# Fifth-power law for hot electrons in a cold metal film

Power fed to the conduction electrons of a metal of volume $V$ raises their temperature $T_e$ above the phonon temperature $T_p$. The net heat flow $P$ from electrons to phonons is found below from the golden rule, first for one phonon mode and then for all modes. The outcome is $P=\Sigma V(T_e^5-T_p^5)$, with $\Sigma$ independent of both temperatures and of the volume.

## 1. Premises and conventions

Units are SI, $e>0$ is the elementary charge, and $P>0$ means heat flowing from electrons to phonons.

**A1. Electrons.** The metal is in the normal state. Its electrons form a free gas of mass $m$ and number density $n$, with $\varepsilon_k=\hbar^2k^2/2m$ and two spin states. Then

$$k_F=(3\pi^2n)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m},\qquad v_F=\frac{\hbar k_F}{m},\qquad \nu_F=\frac{3n}{2E_F}. \tag{1}$$

Here $\nu_F$ is the density of states per volume at the Fermi level, both spins counted.

**A2. Phonons.** The lattice is an isotropic elastic continuum with mass density $\rho$ and atom density $n_a$. Longitudinal modes have $\omega_q=sq$ up to the Debye wave number $q_D=(6\pi^2n_a)^{1/3}$. The sound speed obeys $s\ll v_F$.

**A3. Coupling.** A displacement field $\mathbf u(\mathbf r)$ gives an electron the potential energy $U=D\,\nabla\cdot\mathbf u$, with constant $D$. Wave vector is conserved (no umklapp). The coupling is weak: the rate $\Gamma_q$ at which electrons relax the occupation of a mode obeys $\Gamma_q\ll\omega_q$, and the golden rule is used.

**A4. Clean and three-dimensional.** The phonons that carry the heat satisfy $q\ell\gg1$ and $qd\gg1$, where $\ell$ is the electron mean free path and $d$ the film thickness, its smallest dimension. Electrons and phonons are taken as plane waves, and sums over wave vectors become $V\int d^3k/(2\pi)^3$.

**A5. Electron temperature.** The electrons equilibrate among themselves faster than they cool. They have a spatially uniform Fermi distribution with chemical potential $\mu$:

$$f(\varepsilon)=\frac{1}{e^{(\varepsilon-\mu)/k_BT_e}+1}.$$

**A6. Phonon bath.** Each mode relaxes toward the Bose distribution at a fixed bath temperature $T_p$ in an escape time $\tau_{\rm esc}$, with $\Gamma_q\tau_{\rm esc}\ll1$. The Bose function at the two temperatures is written

$$N_e=\frac{1}{e^{\hbar\omega_q/k_BT_e}-1},\qquad N_p=\frac{1}{e^{\hbar\omega_q/k_BT_p}-1}.$$

**A7. Low temperature.** The gas is degenerate, $k_BT_e\ll E_F$, and $\mu$ is set equal to $E_F$. Both temperatures are far below a cutoff temperature:

$$T_e,\,T_p\ll T_c=\frac{\hbar sq_c}{k_B},\qquad q_c=\min(q_D,k_F). \tag{2}$$

For $q_D\le k_F$, $T_c$ is the Debye temperature of the longitudinal branch.

## 2. The deformation constant

For the gas of A1, the long-wavelength value of $D$ follows from screening. Take a small dilation $\Delta=\nabla\cdot\mathbf u$ with wave number $q\ll k_F$.

1. The ions carry the charge density $en$. Dilation changes it by $-en\Delta$.
2. Since $s\ll v_F$, the electrons respond to $U$ as to a static potential. The Thomas–Fermi response is $\delta n=-\nu_FU$.
3. With $U=-e\phi$ and electrostatic potential $\phi$, Poisson's equation reads $\nabla^2U=(e^2/\epsilon_0)(-n\Delta-\delta n)$.

Replace $\nabla^2$ by $-q^2$ and solve for $U$:

$$U=\frac{n}{\nu_F}\,\frac{\Delta}{1+q^2/k_{TF}^2},\qquad k_{TF}^2=\frac{e^2\nu_F}{\epsilon_0}.$$

For $q\ll k_{TF}$ this has the form of A3, with

$$D=\frac{n}{\nu_F}=\frac23E_F. \tag{3}$$

The following steps keep $D$ general.

## 3. The matrix element

A transverse wave has $\nabla\cdot\mathbf u=0$ and drops out of A3. The quantised longitudinal field is

$$\mathbf u(\mathbf r)=\sum_{\mathbf q}\sqrt{\frac{\hbar}{2\rho V\omega_q}}\;\hat{\mathbf q}\left(a_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}+a_{\mathbf q}^\dagger e^{-i\mathbf q\cdot\mathbf r}\right),$$

where $a_{\mathbf q}$ removes one phonon. The divergence brings down a factor $iq$ in the first term and $-iq$ in the second. Between plane waves normalised in $V$, the factor $e^{i\mathbf q\cdot\mathbf r}$ takes $\mathbf k$ to $\mathbf k+\mathbf q$ with unit amplitude and leaves the spin $\sigma$ unchanged. With electron operators $c_{\mathbf k\sigma}$, the interaction is

$$H'=\sum_{\mathbf k,\sigma,\mathbf q}\left(g_q\,c^\dagger_{\mathbf k+\mathbf q,\sigma}c_{\mathbf k\sigma}\,a_{\mathbf q}+\text{h.c.}\right),\qquad g_q=iDq\sqrt{\frac{\hbar}{2\rho V\omega_q}}.$$

Insert $\omega_q=sq$:

$$|g_q|^2=\frac{\hbar D^2q}{2\rho Vs}. \tag{4}$$

## 4. Rate equation for one mode

Fix a mode $\mathbf q$ with energy $E=\hbar sq$ and mean occupation $N_q$. Consider the pair of electron states $\mathbf k$ and $\mathbf k+\mathbf q$, with energies $\varepsilon$ and $\varepsilon+E$. Write $f=f(\varepsilon)$ and $f'=f(\varepsilon+E)$.

- Emission, $\mathbf k+\mathbf q\to\mathbf k$, needs the upper state full and the lower one empty. Its weight is $f'(1-f)(N_q+1)$.
- Absorption, $\mathbf k\to\mathbf k+\mathbf q$, needs the reverse. Its weight is $f(1-f')N_q$.

The golden rule, with a factor 2 for spin, gives the net rate of phonon creation by electrons:

$$R_q=2\,\frac{2\pi}{\hbar}|g_q|^2\sum_{\mathbf k}\left[f'(1-f)(N_q+1)-f(1-f')N_q\right]\delta(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}-E). \tag{5}$$

By A5, $f/(1-f)=e^{-(\varepsilon-\mu)/k_BT_e}$. The ratio and the difference of the two electronic factors are therefore

$$\frac{f(1-f')}{f'(1-f)}=e^{E/k_BT_e},\qquad f(1-f')-f'(1-f)=f-f'.$$

Solve these two relations for the factors:

$$f'(1-f)=(f-f')N_e,\qquad f(1-f')=(f-f')(N_e+1).$$

The square bracket in (5) becomes

$$(f-f')\left[N_e(N_q+1)-(N_e+1)N_q\right]=(f-f')(N_e-N_q).$$

The second factor does not depend on $\mathbf k$ and leaves the sum:

$$R_q=\Gamma_q\,(N_e-N_q),\qquad \Gamma_q=\frac{4\pi}{\hbar}|g_q|^2S_q, \tag{6}$$

$$S_q=\sum_{\mathbf k}(f-f')\,\delta(\varepsilon_{\mathbf k+\mathbf q}-\varepsilon_{\mathbf k}-E).$$

Since $f>f'$, the rate $\Gamma_q$ is positive. The electrons drive each mode toward the Bose occupation at their own temperature.

## 5. Sum over electron states

**Angle.** Let $\theta$ be the angle between $\mathbf k$ and $\mathbf q$. By A4,

$$S_q=\frac{V}{4\pi^2}\int_0^\infty k^2dk\,(f-f')\int_{-1}^{1}d(\cos\theta)\;\delta\!\left(\frac{\hbar^2kq}{m}\cos\theta+\frac{\hbar^2q^2}{2m}-\hbar sq\right).$$

The argument of the delta function vanishes at $\cos\theta=(ms/\hbar-q/2)/k$. This root lies in the range of integration when

$$k\ge k_{\min}=\left|\frac q2-\frac{ms}{\hbar}\right|.$$

The angular integral then equals the inverse slope of the argument, $m/(\hbar^2kq)$. For smaller $k$ it is zero.

**Energy.** Use $k\,dk=m\,d\varepsilon/\hbar^2$ and put $\varepsilon_{\min}=\hbar^2k_{\min}^2/2m$:

$$S_q=\frac{Vm^2}{4\pi^2\hbar^4q}\,J,\qquad J=\int_{\varepsilon_{\min}}^\infty\left[f(\varepsilon)-f(\varepsilon+E)\right]d\varepsilon. \tag{7}$$

Shift the variable by $E$ in the second term. The two integrals cancel above $\varepsilon_{\min}+E$, which leaves

$$J=\int_{\varepsilon_{\min}}^{\varepsilon_{\min}+E}f(\varepsilon)\,d\varepsilon.$$

Because $f$ decreases and lies between 0 and 1, $Ef(\varepsilon_{\min}+E)\le J\le E$ for every $q$.

**Degenerate limit.** Take $q\le q_c$. Then $q/2\le k_F/2$, and $ms/\hbar=(s/v_F)k_F<k_F/2$ by A2. Hence $k_{\min}\le k_F/2$ and $\varepsilon_{\min}\le E_F/4$. Also $E\le\hbar sk_F=2(s/v_F)E_F$. Together with $1-f(\varepsilon)\le e^{(\varepsilon-\mu)/k_BT_e}$, these inequalities give

$$0\le1-\frac JE\le\exp\left[-\left(\frac34-\frac{2s}{v_F}\right)\frac{E_F}{k_BT_e}\right].$$

Under A2 and A7 the right side is exponentially small, so set $J=E=\hbar sq$. Insert (4) and (7) in (6):

$$\Gamma_q=\frac{4\pi}{\hbar}\cdot\frac{\hbar D^2q}{2\rho Vs}\cdot\frac{Vm^2\,\hbar sq}{4\pi^2\hbar^4q}=\frac{D^2m^2}{2\pi\rho\hbar^3}\,q. \tag{8}$$

The rate is linear in $q$ and independent of $T_e$. The ratio $\Gamma_q/\omega_q$ in A3 is thus the same for all these modes. For $q>q_c$, (8) is an upper bound, since $J\le E$.

## 6. Steady phonon occupation

Each mode is fed by the electrons and drained by the bath of A6:

$$\frac{dN_q}{dt}=\Gamma_q(N_e-N_q)-\frac{N_q-N_p}{\tau_{\rm esc}}.$$

Set the left side to zero, solve for $N_q$, and insert it in (6):

$$N_q=\frac{N_p+\Gamma_q\tau_{\rm esc}N_e}{1+\Gamma_q\tau_{\rm esc}},\qquad R_q=\frac{\Gamma_q\,(N_e-N_p)}{1+\Gamma_q\tau_{\rm esc}}. \tag{9}$$

In the limit $\Gamma_q\tau_{\rm esc}\to0$ of A6, $R_q=\Gamma_q(N_e-N_p)$. The escape time drops out, and the electron–phonon coupling sets the flow.

## 7. Sum over phonon modes

Each phonon created takes the energy $\hbar sq$ from the electrons. There are $Vq^2dq/2\pi^2$ longitudinal modes in $dq$. Use (8) for all $q$ and extend the integral to infinity; the error of these two steps is bounded below. Then

$$P=\sum_{\mathbf q}\hbar sq\,R_q=\frac{VD^2m^2s}{4\pi^3\rho\hbar^2}\int_0^\infty q^4\,(N_e-N_p)\,dq. \tag{10}$$

Each of the two terms depends on one temperature $T$. Substitute $x=\hbar sq/k_BT$ in each:

$$\int_0^\infty\frac{q^4\,dq}{e^{\hbar sq/k_BT}-1}=\left(\frac{k_BT}{\hbar s}\right)^5\int_0^\infty\frac{x^4\,dx}{e^x-1}.$$

Expand $1/(e^x-1)=\sum_{j\ge1}e^{-jx}$. All terms are positive, so the series may be integrated term by term:

$$\int_0^\infty\frac{x^4\,dx}{e^x-1}=\sum_{j=1}^\infty\frac{4!}{j^5}=24\,\zeta(5).$$

Here $\zeta$ is the Riemann zeta function, with $\zeta(5)$ = 1.0369. Equation (10) becomes the **fifth-power law**:

$$\boxed{P=\Sigma V\left(T_e^5-T_p^5\right),\qquad \Sigma=\frac{6\,\zeta(5)\,D^2m^2k_B^5}{\pi^3\rho\,\hbar^7s^4}} \tag{11}$$

The flow vanishes at $T_e=T_p$ and runs from the hotter system to the colder one. With the value (3), $Dm=\hbar^2k_F^2/3$, and the electron mass cancels:

$$\Sigma=\frac{2\,\zeta(5)}{3\pi^3}\,\frac{k_F^4\,k_B^5}{\rho\,\hbar^3s^4}. \tag{12}$$

**Origin of the exponent.** The wave numbers in (10) scale as $T$. Three powers come from the number of modes, one from the energy per phonon, and one from $\Gamma_q$. The last is the product of $q$ from $|g_q|^2$, $1/q$ from the angular integral, and $q$ from the energy window $J$.

**Error from the cutoff.** Above $q_c$ the true weight of a mode lies between zero and the weight used in (10); beyond $q_D$ it is zero. In each term, the error in the $x$ integral is therefore at most its tail above $x_c=T_c/T$. For $x\ge x_c$, $1/(e^x-1)\le e^{-x}/(1-e^{-x_c})$, so

$$\int_{x_c}^\infty\frac{x^4\,dx}{e^x-1}\le\frac{x_c^4+4x_c^3+12x_c^2+24x_c+24}{e^{x_c}-1}.$$

At $x_c$ = 20 this bound is 1.6 × 10⁻⁵ of the whole integral, and it falls as $x_c$ grows. Premise (2) puts both terms in this regime.

**Phonons that carry the heat.** The mean of $x$ with the weight $x^4/(e^x-1)$ is $5!\,\zeta(6)/[4!\,\zeta(5)]$. The corresponding wave number is

$$\bar q(T)=\bar x\,\frac{k_BT}{\hbar s},\qquad \bar x=\frac{5\,\zeta(6)}{\zeta(5)}, \tag{13}$$

with $\bar x$ = 4.91. The conditions on $q$ are applied at this wave number. For $T_e\ge T_p$, A4 is most restrictive at $\bar q(T_p)$, and A6 at $\bar q(T_e)$.

## 8. Electron temperature under heating

**A8. Heating.** A power $P_{\rm in}$ is deposited uniformly in the electrons. They lose heat through (11) and by no other path.

The heat capacity of the degenerate gas is Sommerfeld's $\gamma VT_e$, with $\gamma=\pi^2k_B^2\nu_F/3$. For changes slow compared with $\tau_{\rm esc}$, the energy balance is

$$\gamma VT_e\frac{dT_e}{dt}=P_{\rm in}-\Sigma V\left(T_e^5-T_p^5\right). \tag{14}$$

In the steady state $P=P_{\rm in}$. Define the crossover power $P_0=\Sigma VT_p^5$ and the ratio $p=P/P_0$. Then

$$T_e=\left(T_p^5+\frac{P}{\Sigma V}\right)^{1/5}=T_p\,(1+p)^{1/5}. \tag{15}$$

**Weak heating, $p\ll1$.** To first order in $p$,

$$T_e-T_p=\frac PG,\qquad G=5\Sigma VT_p^4, \tag{16}$$

where $G$ is the electron–phonon thermal conductance.

**Strong heating, $p\gg1$.** Factor the power out of (15):

$$T_e=T_\infty\left(1+\frac1p\right)^{1/5},\qquad \boxed{T_\infty=\left(\frac{P}{\Sigma V}\right)^{1/5}} \tag{17}$$

The function $(1+y)^{1/5}$ is concave and lies below its tangent at $y=0$. Hence

$$0<\frac{T_e}{T_\infty}-1<\frac1{5p}. \tag{18}$$

So $T_e$ approaches $T_\infty$ from above as $p$ grows, provided $T_e$ stays within A6 and A7. Three consequences follow.

- $T_\infty$ is fixed by the power per volume. Doubling it takes 32 times the power.
- For Joule heating by a current density $j$ at constant resistivity, $P/V\propto j^2$, so $T_\infty\propto|j|^{2/5}$.
- At fixed $P$, (15) gives $\partial T_e/\partial T_p=(T_p/T_e)^4$. Cooling the bath has less and less effect, and it cannot bring $T_e$ below $T_\infty$.

**Cooling time.** Linearise (14) about a steady state. A small temperature excess $\delta T$ obeys $\gamma T_e\,d(\delta T)/dt=-5\Sigma T_e^4\,\delta T$ and decays with the time constant

$$\tau_{ep}=\frac{\gamma}{5\Sigma T_e^3}. \tag{19}$$

A5 requires the electrons to equilibrate among themselves in a time short compared with $\tau_{ep}$.

## 9. Numerical illustration: a model aluminium–manganese film

**Model.** The film has thickness 400 nm and area 250 µm², so $V$ = 100 µm³. The bath is at $T_p$ = 200 mK. The film is assumed to be normal and clean and to obey A1–A8, and manganese is given no further role. All results below belong to this model and are not measured properties of the alloy.

The assumed atom density is $n_a$ = 6.0 × 10²⁸ m⁻³. Each atom is assumed to give 3 conduction electrons of free-electron mass. The atomic mass is that of aluminium, $M$ = 26.98 amu, and $\rho=Mn_a$.

The compiled room-temperature elastic constants of aluminium (listed by Blaschke) are $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa. They are assumed to apply to the cold film. For a longitudinal strain along a unit vector with components $l_1,l_2,l_3$, a cubic crystal has the modulus

$$C_{11}-2(C_{11}-C_{12}-2C_{44})\left(l_1^2l_2^2+l_2^2l_3^2+l_3^2l_1^2\right).$$

The last bracket averages to $1/5$ over directions. The isotropic continuum of A2 is given this average modulus:

$$C_L=\frac{3C_{11}+2C_{12}+4C_{44}}{5},\qquad s=\sqrt{\frac{C_L}{\rho}}.$$

**Parameters.**

| Quantity | Value |
|---|---|
| $\rho$ | 2690 kg/m³ |
| $C_L$ | 111 GPa |
| $s$ | 6.42 km/s |
| $k_F$, from (1) | 17.5 nm⁻¹ |
| $E_F$, from (1) | 11.6 eV |
| $D$, from (3) | 7.75 eV |
| $\Sigma$, from (11) or (12) | 1.94 × 10⁸ W m⁻³ K⁻⁵ |
| $P_0$ | 6.21 pW |
| $G$, from (16) | 155 pW/K |

**Electron temperature**, from (15) and (17).

| $P$ (pW) | $p$ | $T_e$ (mK) | $T_\infty$ (mK) |
|---|---|---|---|
| 0.3 | 0.0483 | 201.9 | 109.1 |
| 3 | 0.483 | 216.4 | 172.9 |
| 30 | 4.83 | 284.6 | 274.0 |
| 300 | 48.3 | 436.1 | 434.3 |

**Premises in numbers.**

- A2 and A3: $s/v_F$ = 0.0032 and $\Gamma_q/\omega_q$ = 0.010. In the hottest row $\bar q^2/k_{TF}^2$ = 4.5 × 10⁻⁶, as (3) requires.
- A4: by (13), $1/\bar q(T_p)$ = 50 nm, so $\bar qd$ = 8.0. The assumption of a clean film means that $\ell$ is much longer than $1/\bar q(T_p)$.
- A5: by (19), $\tau_{ep}$ is 11.7 µs at the bath temperature and 1.13 µs in the hottest row. Equilibration among the electrons is assumed faster than both.
- A6: in the hottest row $1/\Gamma_{\bar q}$ = 360 ps, and the table is the limit of a much shorter escape time. An assumed escape time equal to the crossing time $d/s$ = 62 ps would multiply the flow through that mode by 0.85, according to (9).
- A7: here $q_D<k_F$, and $T_c$ = 749 K. In the hottest row $T_c/T_e$ = 1700 and $k_BT_e/E_F$ = 3.2 × 10⁻⁶.

**Result.** At 0.3 pW the electrons are 1.90 mK above the bath, against 1.93 mK from the linear law (16). At 300 pW they reach 436 mK. This exceeds $[P/(\Sigma V)]^{1/5}$ by 0.411%, within the bound of 0.414% from (18). At that power $\partial T_e/\partial T_p$ = 0.044: the electron temperature of the model film is set by the power per volume and barely follows the bath.

The power $P$ is varied in the figure, which shows $T_e$ from (15) on logarithmic axes for the same film, $V$ = 100 µm³, with the bath at 200 mK and, for comparison, at 300 and 400 mK. Each curve stays near its bath temperature while $P\ll P_0=\Sigma VT_p^5$; this crossover power is marked for the coldest bath, at 6.21 pW. For $P\gg P_0$ all three approach from above the same line $T_\infty$ of slope $1/5$, which does not depend on the bath.

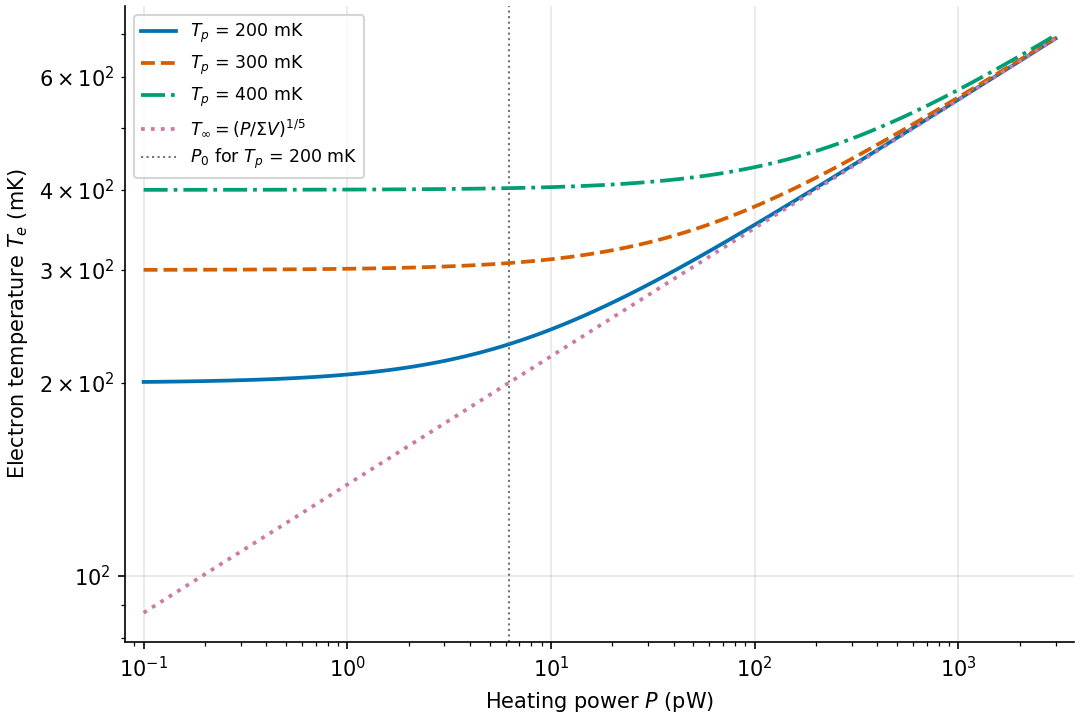

